\section*{Blind wavelengths of the overlay swing curve}

\textbf{Premises and conventions.}
\begin{itemize}
\item Two gratings of equal pitch $P$ have their lines along $y$. The top grating lies at the air face of a lossless film of index $n>1$. The bottom grating lies a depth $T$ below it. The medium under the bottom grating also has index $n$, so the bottom plane has no specular reflection.
\item A plane wave of vacuum wavelength $\lambda$ falls at normal incidence from air (index 1), polarised along $y$. Waves carry the factor $e^{i(k_x x+k_z z-\omega t)}$.
\item The gratings are thin and weak: amplitudes are kept to first order in the grating strengths. Each grating is mirror symmetric about its own line centres.
\item The bottom grating is displaced by the overlay $\varepsilon$ along $+x$ relative to the top one. The tool measures the intensities $I_{+}$ and $I_{-}$ of the reflected orders $+1$ and $-1$ in air.
\item $G=2\pi/P$ and $k=2\pi/\lambda$.
\end{itemize}

\subsection*{Problem 1. Phase of the buried path}
Which paths feed the reflected order $+1$, and what phase does the film add to one of them when $\varepsilon=0$?

\textbf{Solution.} To first order, a path contains one diffraction event.
\begin{itemize}
\item Path A: the top grating diffracts the incident wave directly into air.
\item Path B: the wave crosses the film undiffracted, the bottom grating diffracts it upward, and it leaves through the top face.
\end{itemize}
Light sent downward by the top grating meets no specular reflection below and is lost. Light from the bottom grating that is reflected at the top face is lost in the same way. Any return would need a second diffraction event. Two paths therefore remain.

On the way down, path B has $k_z=nk$ in magnitude. On the way up its lateral wavenumber is $G$, and the wave equation requires $k_x^2+k_z^2=n^2k^2$. Hence
\begin{equation}
k_z^{\rm up}=\sqrt{n^2k^2-G^2}.
\end{equation}
This is real for $\lambda\le nP$. Both paths end with the same lateral factor $e^{iGx}$, so their phase difference comes from the vertical travel:
\begin{equation}
\beta=T\left(nk+\sqrt{n^2k^2-G^2}\right)
=\frac{2\pi T}{\lambda}\left(n+\sqrt{n^2-\frac{\lambda^2}{P^2}}\right).
\label{beta}
\end{equation}
Order $-1$ has $k_x=-G$ and the same $\beta$.

\subsection*{Problem 2. From overlay to signal}
Let $a$ and $b$ be the amplitudes of paths A and B without the film phase. Assume no extra grating phase, so that both can be taken real and positive. Find $D=I_+-I_-$ and its slope at $\varepsilon=0$.

\textbf{Solution.} A grating profile $f(x)=\sum_q f_q e^{iqGx}$ displaced by $\varepsilon$ becomes
\begin{equation}
f(x-\varepsilon)=\sum_q f_q\,e^{-iqG\varepsilon}\,e^{iqGx}.
\end{equation}
Order $q=\pm1$ from the bottom grating thus gains the phase $\mp G\varepsilon$. Mirror symmetry makes $a$ and $b$ equal for the two orders. In common intensity units,
\begin{equation}
I_\pm=\left|a+b\,e^{i(\beta\mp G\varepsilon)}\right|^2
=a^2+b^2+2ab\cos(\beta\mp G\varepsilon).
\end{equation}
Subtracting, with $\cos(u-v)-\cos(u+v)=2\sin u\sin v$,
\begin{equation}
D=4ab\,\sin\beta\,\sin(G\varepsilon).
\label{signal}
\end{equation}
The overlay sensitivity is the slope
\begin{equation}
K=\left.\frac{dD}{d\varepsilon}\right|_{\varepsilon=0}=4abG\sin\beta .
\label{slope}
\end{equation}
As a function of wavelength, $K$ is the swing curve. Where $\sin\beta=0$, equation (\ref{signal}) gives $D=0$ for every $\varepsilon$. A deliberate offset between the gratings does not restore the difference signal.

\subsection*{Problem 3. Counting the zeros}
For which integers $m$ does $\beta=m\pi$ have a solution with $\lambda\le nP$, and how many solutions are there for each?

\textbf{Solution.} Put $w=1/\lambda$. Then
\begin{equation}
\beta=2\pi T\left(nw+\sqrt{n^2w^2-1/P^2}\right),\qquad w\ge\frac{1}{nP}.
\end{equation}
Both terms grow with $w$. At the lower end, $w=1/(nP)$, the root vanishes and $\beta=2\pi T/P$. As $w\to\infty$, $\beta\to\infty$. So $\beta$ takes each value from $2\pi T/P$ upward once. There is one solution for each integer
\begin{equation}
m\ge\frac{2T}{P},
\label{mfilm}
\end{equation}
and none for smaller $m$. A larger $m$ belongs to a shorter wavelength.

\subsection*{Problem 4. Closed form}
Solve $\beta=m\pi$ for $\lambda$, and check the squaring step.

\textbf{Solution.} From (\ref{beta}),
\begin{equation}
\sqrt{n^2-\frac{\lambda^2}{P^2}}=\frac{m\lambda}{2T}-n .
\label{branch}
\end{equation}
Square both sides, cancel $n^2$ and divide by $\lambda$:
\begin{equation}
\lambda\left(\frac{m^2}{4T^2}+\frac{1}{P^2}\right)=\frac{mn}{T}.
\end{equation}
Therefore
\begin{equation}
\boxed{\;\lambda_m=\frac{4mnTP^2}{m^2P^2+4T^2}\;}
\label{result}
\end{equation}
Squaring can admit a false root. With (\ref{result}), the right side of (\ref{branch}) is
\begin{equation}
\frac{m\lambda_m}{2T}-n=n\,\frac{m^2P^2-4T^2}{m^2P^2+4T^2}.
\end{equation}
It must not be negative, which is again (\ref{mfilm}). For $0<m<2T/P$ the formula still returns a wavelength, but the root in (\ref{beta}) then has the opposite sign to the right side of (\ref{branch}). Inserting it gives $\beta=4\pi T^2/(mP^2)$ instead of $m\pi$.

The algebra did not use that $m$ is an integer. Replacing $m$ by $m+\tfrac12$ gives the wavelengths at which $|\sin\beta|=1$.

\subsection*{Problem 5. Zeros that a detector in air can meet}
Which of the $\lambda_m$ lie where the first orders propagate in air?

\textbf{Solution.} In air the exit angle obeys $\sin\theta=\lambda/P$, so a propagating order away from grazing needs $\lambda<P$. Since $\beta$ falls as $\lambda$ rises, $\lambda_m<P$ is equivalent to $m\pi>\beta(\lambda=P)$:
\begin{equation}
m>\frac{2T}{P}\left(n+\sqrt{n^2-1}\right).
\label{mair}
\end{equation}
For $n>1$ this is stricter than (\ref{mfilm}). Condition (\ref{mfilm}) selects the zeros of $\sin\beta$ with a propagating order in the film. Condition (\ref{mair}) selects those that are blind wavelengths of a tool collecting in air.

\subsection*{Problem 6. Film thickness}
How does $\lambda_m$ move with $T$? At fixed $\lambda$, which thicknesses are blind?

\textbf{Solution.} Take the logarithm of (\ref{result}) and differentiate at fixed $m$, $n$, $P$:
\begin{equation}
\frac{d\ln\lambda_m}{d\ln T}=1-\frac{8T^2}{m^2P^2+4T^2}
=\frac{m^2P^2-4T^2}{m^2P^2+4T^2}.
\label{drift}
\end{equation}
For $m>2T/P$ this is positive: a thicker film moves each zero to longer wavelength. At fixed $\lambda$, $\beta$ is proportional to $T$, and $\beta=m\pi$ gives
\begin{equation}
T_m=\frac{m\lambda}{2\left(n+\sqrt{n^2-\lambda^2/P^2}\right)}.
\label{Tm}
\end{equation}
In this model $a$ and $b$ do not depend on $T$. The slope $K$ therefore changes sign each time the thickness passes a $T_m$.

\subsection*{Problem 7. Silicon nitride spacer}
A silicon nitride spacer of 800 nm separates gratings of 1000 nm pitch. Model it as a lossless film with an assumed index of 2.0 at all wavelengths used, under the premises above. The results belong to this model film.
\begin{enumerate}
\item[(a)] Find the blind wavelengths between 500 and 900 nm.
\item[(b)] Find the wavelength between $\lambda_{10}$ and $\lambda_9$ at which $|\sin\beta|=1$.
\item[(c)] A tool works at 633 nm. Its slope $K$ is calibrated on the film above and then used on a film of 825 nm. What does it report for a true overlay of 5 nm, to first order in $\varepsilon$?
\end{enumerate}

\textbf{Solution.} (a) Here $2T/P=1.60$, so $\sin\beta$ has zeros from $m=2$ upward. The bound (\ref{mair}) is 5.97, so the first zero with propagating orders in air is $m=6$, at 995.9 nm. This lies above the requested band. Equations (\ref{result}) and (\ref{drift}) give the six zeros inside it:

\begin{center}
\begin{tabular}{ccc}
\hline
$m$ & $\lambda_m$ (nm) & $d\lambda_m/dT$ (nm per nm)\\
\hline
7 & 868.9 & 0.978\\
8 & 769.2 & 0.888\\
9 & 689.3 & 0.809\\
10 & 624.0 & 0.741\\
11 & 569.8 & 0.683\\
12 & 524.0 & 0.632\\
\hline
\end{tabular}
\end{center}

The next zero, $m=13$, lies at 485.0 nm, below the band.

(b) Put $m=9+\tfrac12$ in (\ref{result}): the wavelength is 655.1 nm.

(c) At the tool wavelength, (\ref{beta}) gives $\beta/\pi=9.851$ and $\sin\beta=-0.452$ for the calibration film. Equation (\ref{Tm}) puts the nearest blind thickness above it at
\begin{equation}
T_{10}=812.1\ \mathrm{nm},
\end{equation}
which is 12.1 nm more than the calibration film. The second film lies beyond $T_{10}$ and short of $T_{11}=893.3$ nm. It has $\sin\beta=0.478$, so its slope has the opposite sign. The tool divides the new signal by the old slope:
\begin{equation}
\varepsilon_{\rm read}=\varepsilon\,\frac{\sin\beta_{\rm new}}{\sin\beta_{\rm cal}}
=-5.28\ \mathrm{nm}.
\end{equation}
The reported overlay has the wrong sign, because a blind thickness lies between the two films.

The sign reversal in part (c) can be followed in $\sin\beta$, plotted against wavelength for the films of 800 nm and 825 nm, with the pitch fixed at 1000 nm and the index at 2.0. Each zero of the thicker film lies at a longer wavelength than the zero of the same $m$ in the calibration film. The tool wavelength of 633 nm falls between the two zeros with $m=10$, where the curves have opposite signs.

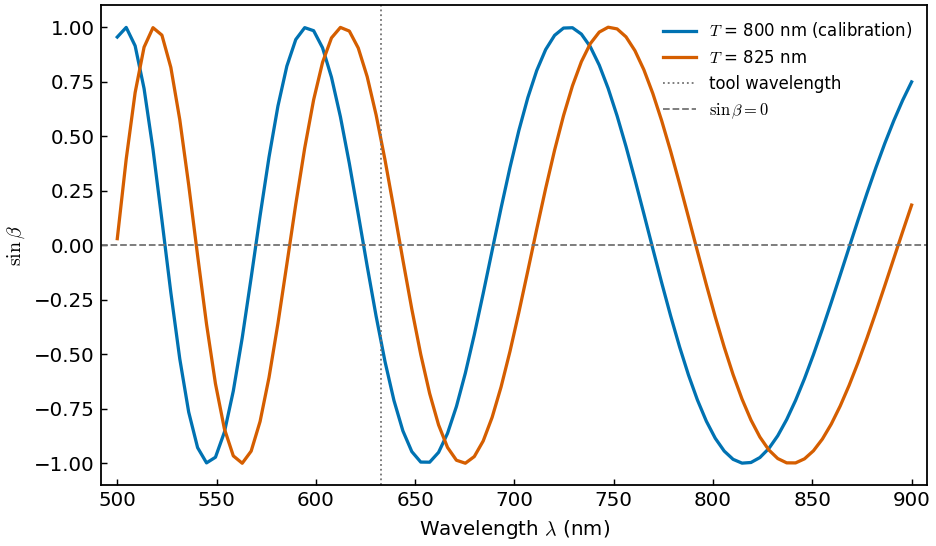

